Core-polarisation quantum defect of non-penetrating orbitals

Statement

One electron moves outside a spherical closed-shell core of net charge z > 0 and static dipole polarisability α_d, in the potential

V(r) = −z/r − α_d/(2r⁴). (1)

With the energy zero at the ionisation limit, the quantum defect δ_nl of the level with principal quantum number n and orbital quantum number l is defined by

E_nl = −z²/[2(n − δ_nl)²]. (2)

To first order in α_d, and for 1 ≤ l ≤ n − 1,

δ_nl = α_d z² [3 − l(l+1)/n²]/(4D_l), (3)

where D_l = (l − 1/2) l (l + 1/2)(l + 1)(l + 3/2). For 1 ≪ l ≪ n this becomes δ_nl ≈ 3α_d z²/(4l⁵).

Conventions and premises

Atomic units are used: lengths are in Bohr radii a₀, energies in hartrees and polarisabilities in units of 4πε₀a₀³. The premises are these.

(a) The electron is non-relativistic, its spin is omitted and the nucleus is fixed.
(b) The orbital is non-penetrating: the Coulomb term is −z/r at every r, and exchange with the core is omitted.
(c) The core responds to the field of the electron instantaneously and linearly, through a dipole induced at its centre.
(d) The polarisation term is set to zero inside a radius r_c, the energy is taken to first order in α_d, and then r_c → 0.

The unperturbed radial function u(r), which is r times the radial factor of the orbital, is real and normalised by ∫u² dr = 1. It is an eigenfunction of

H₀ = −(1/2) d²/dr² + l(l+1)/(2r²) − z/r

with eigenvalue −z²/(2n²). It behaves as r^(l+1) at the origin and decays exponentially at infinity. Mean values are ⟨r^s⟩ = ∫r^s u² dr, and integrals without stated limits run from 0 to ∞.

Problem 1. The polarisation potential

Show that premises (b) and (c) give the potential (1).

Solution. An electron at distance r produces at the centre of the core a field of magnitude F = 1/r², directed towards the electron. A dipole p induced along this direction has the energy

U(p) = p²/(2α_d) − pF.

The first term is the work needed to polarise a linear core, and the second is the interaction of the dipole with the field. An instantaneous response keeps U at its minimum, which lies at p = α_d F. There

U = −α_d F²/2 = −α_d/(2r⁴).

Adding the Coulomb energy −z/r gives (1).

Problem 2. The mean value of r⁻²

Show that

⟨r⁻²⟩ = z²/[n³(l + 1/2)]. (4)

Solution. The radial equation has normalisable solutions for any real l ≥ 0, with eigenvalues −z²/(2n²), where n = n_r + l + 1 and n_r is the number of radial nodes. Treat l as a continuous parameter at fixed n_r. The Hellmann–Feynman theorem equates the derivative of the eigenvalue, z²/n³, to the mean value of

∂H₀/∂l = (l + 1/2)/r²

in the normalised eigenstate. Hence (l + 1/2)⟨r⁻²⟩ = z²/n³, which is (4).

Problem 3. A recursion for the mean values

Prove Kramers' relation, for s > −2l − 1:

(s + 1)(z²/n²)⟨r^s⟩ − (2s + 1)z⟨r^(s−1)⟩ + (s/4)[(2l + 1)² − s²]⟨r^(s−2)⟩ = 0. (5)

Solution. With primes for derivatives with respect to r, the radial equation reads

u″ = gu, g = l(l+1)/r² − 2z/r + z²/n².

The density w = u² has w′ = 2uu′ and w″ = 2(u′)² + 2gw. One more differentiation gives

w‴ = 4gw′ + 2g′w.

Multiply by r^(s+1) and integrate. Integrate by parts three times on the left, and once in the term with w′ on the right. The boundary terms vanish at infinity. At the origin they behave as r^(s+2l+1) and vanish for s > −2l − 1, which is also the condition for ⟨r^(s−2)⟩ to converge. After a change of sign on both sides,

(s + 1)s(s − 1)⟨r^(s−2)⟩ = 4(s + 1)⟨r^s g⟩ + 2⟨r^(s+1) g′⟩.

Inserting g and g′ = −2l(l+1)/r³ + 2z/r² turns the right side into

4s l(l+1)⟨r^(s−2)⟩ − 4(2s + 1)z⟨r^(s−1)⟩ + 4(s + 1)(z²/n²)⟨r^s⟩.

Move the left side across, use 4l(l+1) − (s² − 1) = (2l + 1)² − s², and divide by 4. The result is (5).

Problem 4. The mean value of r⁻⁴

Show that for l ≥ 1

⟨r⁻⁴⟩ = z⁴[3 − l(l+1)/n²]/(2n³D_l), (6)

and that this mean value diverges for l = 0.

Solution. For l ≥ 1 both s = −1 and s = −2 are allowed in (5). At s = −1 the first term drops out, leaving

⟨r⁻³⟩ = z⟨r⁻²⟩/[l(l+1)].

At s = −2, with (2l + 1)² − 4 = 4(l − 1/2)(l + 3/2), the relation gives

2(l − 1/2)(l + 3/2)⟨r⁻⁴⟩ = 3z⟨r⁻³⟩ − (z²/n²)⟨r⁻²⟩.

Eliminating ⟨r⁻³⟩ makes the right side

z²⟨r⁻²⟩[3 − l(l+1)/n²]/[l(l+1)].

Inserting (4) supplies the factor l + 1/2 that completes D_l, and (6) follows. For l = 0 the integrand u²/r⁴ behaves as r⁻² at the origin, so the integral diverges and the limit in premise (d) does not exist.

Problem 5. From the level shift to the quantum defect

Derive (3).

Solution. The perturbation −α_d/(2r⁴) is central, so it does not couple degenerate Coulomb states that differ in l or in the magnetic quantum number. The first-order shift is therefore its mean value,

ΔE_nl = −(α_d/2)⟨r⁻⁴⟩.

Expanding (2) to first order in the defect gives E_nl = −z²/(2n²) − z²δ_nl/n³, so that

ΔE_nl = −z²δ_nl/n³. (7)

Equating the two shifts yields δ_nl = α_d n³⟨r⁻⁴⟩/(2z²). With (6) the factor n³ cancels, and (3) results.

Problem 6. Dependence on n and l

Show that for α_d > 0 the defect rises with n towards a series limit δ_∞(l) and exceeds two thirds of that limit for every n. Find the ratio of successive limits and the behaviour at large l.

Solution. Equation (3) can be written

δ_nl = δ_∞(l)[1 − l(l+1)/(3n²)], δ_∞(l) = 3α_d z²/(4D_l). (8)

Since l(l+1) ≤ n(n − 1) < n², the bracket in (8) lies between 2/3 and 1, and it increases with n. The defect is thus positive, and by (7) each level lies below its Coulomb value. Three factors are common to D_l and D_(l+1), which leaves

δ_∞(l+1)/δ_∞(l) = (l − 1/2) l/[(l + 2)(l + 5/2)]. (9)

As l → ∞, D_l/l⁵ → 1. If also l/n → 0, the bracket in (8) tends to 1 and δ_nl ≈ 3α_d z²/(4l⁵), as stated. For circular orbitals, l = n − 1, the bracket tends to 2/3 instead, and δ_nl ≈ α_d z²/(2l⁵).

Problem 7. The weight of the core region

Show that the inner classical turning point lies beyond l(l+1)/(2z). Show also that keeping r_c finite lowers the first-order defect by a fraction f which, for l ≥ 1 and every n, obeys

f < 8D_l (2z r_c)^(2l−1)/{(2l − 1)[(2l + 1)!]²}. (10)

Solution. The turning points of the unperturbed motion are the zeros of g. The smaller one is

r₋ = l(l+1)/{z[1 + √(1 − l(l+1)/n²)]}.

The square root is less than 1, so r₋ > l(l+1)/(2z).

The fraction f is the integral of u²/r⁴ from 0 to r_c, divided by ⟨r⁻⁴⟩. With x = 2zr/n, the normalised Coulomb function is

u = {z(n − l − 1)!/[n²(n + l)!]}^(1/2) x^(l+1) e^(−x/2) L(x). (11)

Here L is the generalised Laguerre polynomial of degree n − l − 1 and upper index 2l + 1, with L(0) = (n + l)!/[(n − l − 1)!(2l + 1)!]. For a non-negative upper index and x ≥ 0, Szegő's inequality gives e^(−x/2)|L(x)| ≤ L(0). In addition,

(n + l)!/(n − l − 1)! = n(n² − 1)(n² − 4)…(n² − l²) ≤ n^(2l+1).

Together these give

u² ≤ z(2zr)^(2l+2)/{n³[(2l + 1)!]²}.

The integral of u²/r⁴ up to r_c is therefore at most

8z⁴(2z r_c)^(2l−1)/{(2l − 1)n³[(2l + 1)!]²}.

The bracket in (6) exceeds 2, so ⟨r⁻⁴⟩ > z⁴/(n³D_l). Division gives (10).

Problem 8. The nd and nf series of a lithium model

Model lithium as one electron outside a 1s² core with z = 1 and an assumed polarisability α_d = 0.192 au. Find the nd and nf defects, the level shifts and the nf–nd interval of this model. Compare the series limits with the high-l form, and bound f for an assumed radius r_c = 1 a₀.

Solution. For l = 2 and l = 3 the products are D₂ = 78.75 and D₃ = 472.5. Equation (8) gives

δ_nd = 0.00183 × (1 − 2/n²), n ≥ 3,
δ_nf = 3.05 × 10⁻⁴ × (1 − 4/n²), n ≥ 4.

The two series limits are in the ratio 6 : 1, as (9) requires. The shifts follow from (7) and are expressed as wavenumbers, with one hartree corresponding to 219475 cm⁻¹.

Level | Quantum defect | Shift (cm⁻¹)
3d | 0.00142 | −11.6
4d | 0.00160 | −5.49
5d | 0.00168 | −2.95
6d | 0.00173 | −1.75
4f | 2.29 × 10⁻⁴ | −0.784
5f | 2.56 × 10⁻⁴ | −0.449
6f | 2.71 × 10⁻⁴ | −0.275

With z = 1 and δ_∞(2) = 6δ_∞(3), the interval in hartrees is

E_nf − E_nd = (δ_nd − δ_nf)/n³ = δ_∞(3)(5 − 8/n²)/n³.

It is positive for all n ≥ 4, so nd lies below nf. At n = 4 it corresponds to 4.70 cm⁻¹, or a frequency of 141 GHz.

The high-l form 3α_d z²/(4l⁵) is D_l/l⁵ times the series limit. It is therefore too large by a factor of 2.46 for the d series and 1.94 for the f series.

A narrow band that falls steeply with l holds the defects for all n, as the plot of (3) shows for z = 1 and α_d = 0.192 au, with l treated as continuous. Its lower edge belongs to the circular orbitals, n = l + 1, and its upper edge is the series limit δ_∞(l). The high-l form lies above the band and approaches the series limit only slowly, still exceeding it by a factor of 1.26 at l = 10.

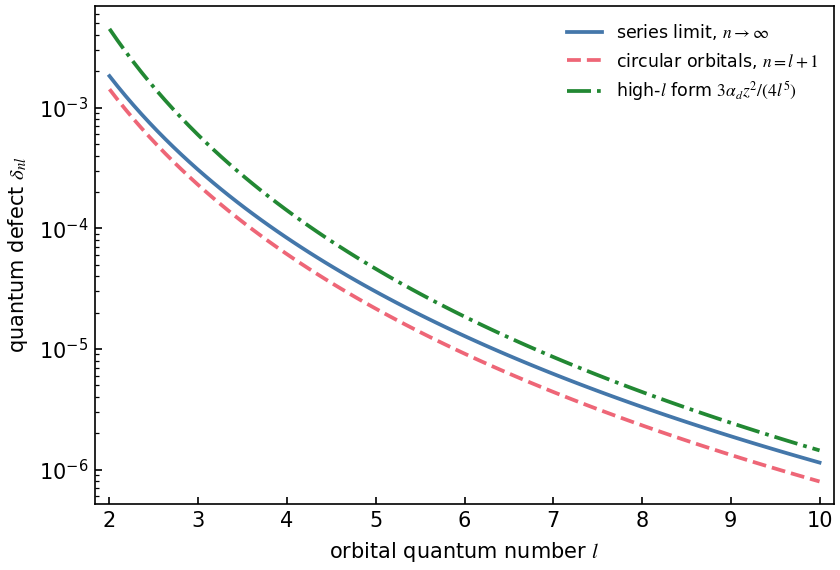

By Problem 7 the inner turning points lie beyond 3 a₀ for nd and beyond 6 a₀ for nf, both outside the assumed r_c. The bound (10) gives f < 0.117 for every nd level and f < 9.52 × 10⁻⁴ for every nf level. Direct integration with (11) shows that removing the polarisation term inside r_c lowers the model's 3d defect by 3.02 % and its 4f defect by 0.0172 %.